\section*{Modified equation and the fourth-order explicit diffusion step}

\subsection*{Statement}

Let $C(x,t)$ obey $C_t=D\,C_{xx}$ on the whole line, with constant $D>0$. Subscripts $x$ and $t$ denote partial derivatives, and $C_{4x}$, $C_{6x}$ are the fourth and sixth derivatives in $x$. On the grid $x_j=jh$, $t_n=n\,\Delta t$ the explicit scheme for the grid values $U_j^n$ is
\begin{equation}
U_j^{n+1}=U_j^n+r\left(U_{j+1}^n-2U_j^n+U_{j-1}^n\right),\qquad r=\frac{D\,\Delta t}{h^2}.
\label{scheme}
\end{equation}
For fixed $r$ and $h\to0$, its smooth solutions follow the modified equation
\begin{equation}
C_t=D\,C_{xx}+\frac{Dh^2}{12}(1-6r)\,C_{4x}+Dh^4\left(\frac{1}{360}-\frac{r}{12}+\frac{r^2}{3}\right)C_{6x}+O(h^6).
\label{modified}
\end{equation}
At $r=1/6$ the $h^2$ term vanishes and
\begin{equation}
C_t=D\,C_{xx}-\frac{Dh^4}{540}\,C_{6x}+O(h^6).
\label{sixth}
\end{equation}
If $C$ is bounded, its $x$-derivatives through the sixth are continuous and bounded up to time $t$, $|C_{6x}|\le M$, and $U_j^0=C(x_j,0)$, then at $r=1/6$
\begin{equation}
\max_j\left|U_j^n-C(x_j,t_n)\right|\le\frac{D\,t_n\,h^4M}{135}.
\label{bound}
\end{equation}
The four problems below prove these statements and apply them to a phosphorus profile.

\subsection*{Problem 1: the defect of one step}

Insert the exact solution into the scheme and define the defect
\begin{equation}
d_j^n=C(x_j,t_{n+1})-C(x_j,t_n)-r\left[C(x_{j+1},t_n)-2C(x_j,t_n)+C(x_{j-1},t_n)\right].
\label{defect}
\end{equation}
Show that $d=\frac{rh^4}{12}(6r-1)C_{4x}+O(h^6)$, and that $|d|\le h^6M/810$ at $r=1/6$.

\paragraph{Solution.} The diffusion equation gives $C_{tt}=D^2C_{4x}$ and $C_{ttt}=D^3C_{6x}$. With $D\,\Delta t=rh^2$, Taylor's theorem in time gives
\begin{equation}
C(x,t+\Delta t)-C(x,t)=rh^2C_{xx}+\frac{r^2h^4}{2}C_{4x}+R_1,\qquad |R_1|\le\frac{r^3h^6}{6}M.
\end{equation}
In space the odd terms cancel:
\begin{equation}
C(x+h,t)-2C(x,t)+C(x-h,t)=h^2C_{xx}+\frac{h^4}{12}C_{4x}+R_2,\qquad |R_2|\le\frac{h^6}{360}M.
\end{equation}
Subtracting $r$ times the second line from the first removes $C_{xx}$ and leaves
\begin{equation}
d=\left(\frac{r^2}{2}-\frac{r}{12}\right)h^4C_{4x}+R_1-rR_2 .
\end{equation}
The bracket equals $r(6r-1)/12$ and is zero at $r=1/6$. There
\begin{equation}
|d|\le\left(\frac{1}{1296}+\frac{1}{2160}\right)h^6M=\frac{h^6M}{810}.
\end{equation}

\subsection*{Problem 2: from one step to a finite time}

Prove the bound (\ref{bound}).

\paragraph{Solution.} Let $E_j^n=U_j^n-C(x_j,t_n)$. Subtracting (\ref{defect}) from (\ref{scheme}) at $r=1/6$ gives
\begin{equation}
E_j^{n+1}=\frac16E_{j-1}^n+\frac23E_j^n+\frac16E_{j+1}^n-d_j^n .
\end{equation}
The three weights are positive and add up to 1, so the largest $|E|$ grows by at most $h^6M/810$ per step. It starts from zero. After $n=6Dt_n/h^2$ steps it is at most
\begin{equation}
\frac{6Dt_n}{h^2}\,\frac{h^6M}{810}=\frac{D\,t_n\,h^4M}{135}.
\end{equation}

\subsection*{Problem 3: the modified equation}

Derive (\ref{modified}) and (\ref{sixth}) from the growth of a single Fourier mode.

\paragraph{Solution.} Put $U_j^n=g^n e^{ikx_j}$ and $\theta=kh$ into (\ref{scheme}). The factor per step is
\begin{equation}
g(\theta)=1-2r(1-\cos\theta).
\label{g}
\end{equation}
For small $\theta$ it is positive, and the mode $e^{ikx+\lambda t}$ with $\lambda=\ln g/\Delta t$ passes through all grid values. Write $g=1+u$ with
\begin{equation}
u=-r\theta^2+\frac{r\theta^4}{12}-\frac{r\theta^6}{360}+O(\theta^8).
\end{equation}
Then $u^2=r^2\theta^4-r^2\theta^6/6+O(\theta^8)$ and $u^3=-r^3\theta^6+O(\theta^8)$. From $\ln(1+u)=u-u^2/2+u^3/3-\dots$ follows
\begin{equation}
\ln g=-r\theta^2+\frac{r(1-6r)}{12}\theta^4-r\left(\frac1{360}-\frac r{12}+\frac{r^2}{3}\right)\theta^6+O(\theta^8).
\label{logg}
\end{equation}
Divide by $\Delta t=rh^2/D$:
\begin{equation}
\lambda=-Dk^2+\frac{Dh^2}{12}(1-6r)k^4-Dh^4\left(\frac1{360}-\frac r{12}+\frac{r^2}{3}\right)k^6+O(h^6).
\end{equation}
On $e^{ikx}$ the second, fourth and sixth derivatives act as $-k^2$, $k^4$ and $-k^6$. Replacing the powers of $k$ by these derivatives gives (\ref{modified}). At $r=1/6$ the last bracket is $\frac1{360}-\frac1{72}+\frac1{108}=-\frac1{540}$, which gives (\ref{sixth}).

\subsection*{Problem 4: phosphorus in silicon}

Low-dose phosphorus in silicon at 1000 $^\circ$C is modelled by a diffusivity that does not depend on concentration, with the assumed value $D=1$ nm$^2$/s. The initial profile is a Gaussian of dose $Q$ and assumed standard deviation $s_0=30$ nm, centred on the node $x_0=0$, far enough from any surface to use the whole line. The grid spacing is $h=5$ nm, and 144 steps are taken at $r=1/6$. Find the time step, the annealing time and the relative error $\varepsilon=U_0^n/C(0,t)-1$ of the peak. Compare with $r=1/3$ and with other spacings at the same annealing time.

\paragraph{Solution.} \emph{Times and width.} The step is $\Delta t=h^2/(6D)=4.17$ s and the annealing time is $t=n\,\Delta t=600$ s. The exact profile stays Gaussian,
\begin{equation}
C(x,t)=\frac{Q}{\sqrt{2\pi}\,s}\,e^{-x^2/(2s^2)},\qquad s^2=s_0^2+2Dt,
\end{equation}
with the final width $s=45.8$ nm.

\emph{Error as an integral.} The initial profile is a superposition of modes $e^{ikx}$ with weight $Q\,e^{-k^2s_0^2/2}/(2\pi)$. The scheme multiplies each mode by $g(kh)^n$, the exact evolution by $e^{-Dk^2t}$. With $q=ks$, division by the exact peak gives
\begin{equation}
\varepsilon=\sqrt{\frac2\pi}\int_0^\infty\left[e^{-q^2s_0^2/(2s^2)}\,g(qh/s)^n-e^{-q^2/2}\right]dq .
\label{eps}
\end{equation}
The dose has dropped out.

\emph{Leading terms.} Let $0<r\le1/2$, so that $|g|\le1$. Modes with $|kh|\ge1$ carry the factor $e^{-k^2s_0^2/2}$, and their contribution vanishes faster than any power of $h$. For $|kh|<1$ one has $g>0$. Set $\eta=n\ln g+Dk^2t$. Then $g^n=e^{-Dk^2t}e^{\eta}$, and
\begin{equation}
e^{-Dk^2t}\left|e^\eta-1-\eta\right|\le\frac{\eta^2}{2}\max\left(g^n,e^{-Dk^2t}\right)\le\frac{\eta^2}{2}.
\end{equation}
The leading error therefore comes from the term linear in $\eta$, which (\ref{logg}) supplies. The averages of $q^4$ and $q^6$ over the unit Gaussian are 3 and 15, hence
\begin{equation}
\varepsilon\simeq\frac{Dt\,h^2(1-6r)}{4s^4}\quad(r\ne1/6),\qquad
\varepsilon\simeq\frac{Dt\,h^4}{36\,s^6}\quad(r=1/6).
\label{lead}
\end{equation}

\emph{Values.} The integral (\ref{eps}) gives the following errors in parts per million. At each spacing, $r=1/3$ takes half as many steps as $r=1/6$.

\begin{center}
\begin{tabular}{cccc}
$h$ (nm) & steps at $r=1/6$ & $10^6\,\varepsilon$ at $r=1/6$ & $10^6\,\varepsilon$ at $r=1/3$\\
\hline
10.0 & 36 & $18.551$ & $-3451.6$\\
5.0 & 144 & $1.133$ & $-853.4$\\
2.5 & 576 & $0.0704$ & $-212.8$
\end{tabular}
\end{center}

At $h=5$ nm the leading terms (\ref{lead}) give $1.125$ for $r=1/6$ and $-850.3$ for $r=1/3$, in the same unit. The signs follow from (\ref{modified}): the peak comes out too high at $r=1/6$ and too low at $r=1/3$. The magnitude at $r=1/3$ is 753 times that at $r=1/6$.

At $r=1/6$ the magnitude of the peak error falls as $h^4$, against only $h^2$ at $r=1/3$. The plot shows $|\varepsilon|$ in parts per million over the grid spacing, with $D=1$ nm$^2$/s, $s_0=30$ nm and the annealing time $t=600$ s held fixed. The lines are the leading terms (\ref{lead}), and the values of the integral (\ref{eps}) at the three tabulated spacings, drawn as points, lie close to them.

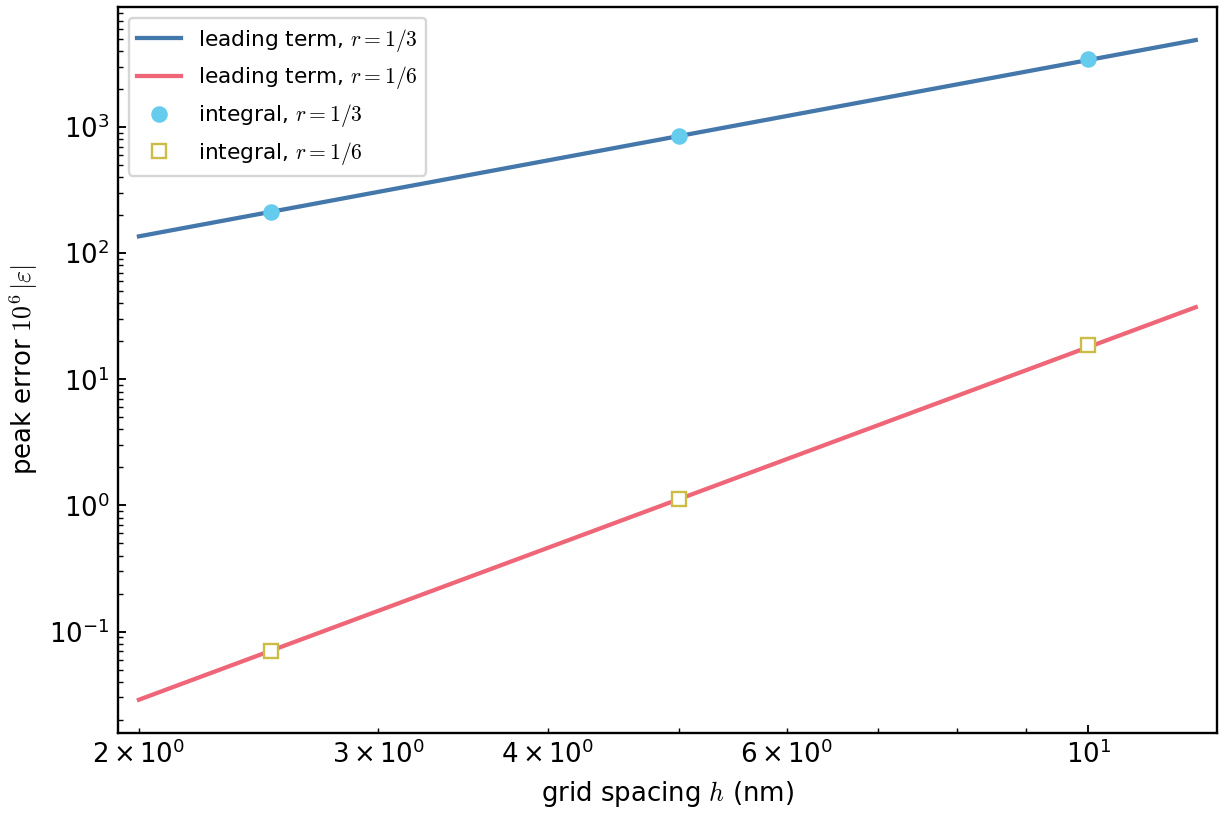

Halving the spacing from 5 nm divides the error by 16.1 at $r=1/6$ and by 4.01 at $r=1/3$. The corresponding orders $\log_2(\varepsilon_h/\varepsilon_{h/2})$ are 4.01 and 2.00.

\emph{Check against the bound.} The Fourier integral of the Gaussian gives $|C_{6x}|\le15\,C(0,0)/s_0^6$ at all times from 0 to $t$. Inserting this as $M$ in (\ref{bound}) and dividing by $C(0,t)=C(0,0)\,s_0/s$ yields
\begin{equation}
|\varepsilon|\le\frac{Dt\,h^4s}{9\,s_0^7},
\end{equation}
which is 87.3 parts per million at $h=5$ nm. The computed error at $r=1/6$ lies below it. In this model the step $\Delta t=h^2/(6D)=4.17$ s thus turns the second-order explicit scheme into a fourth-order one.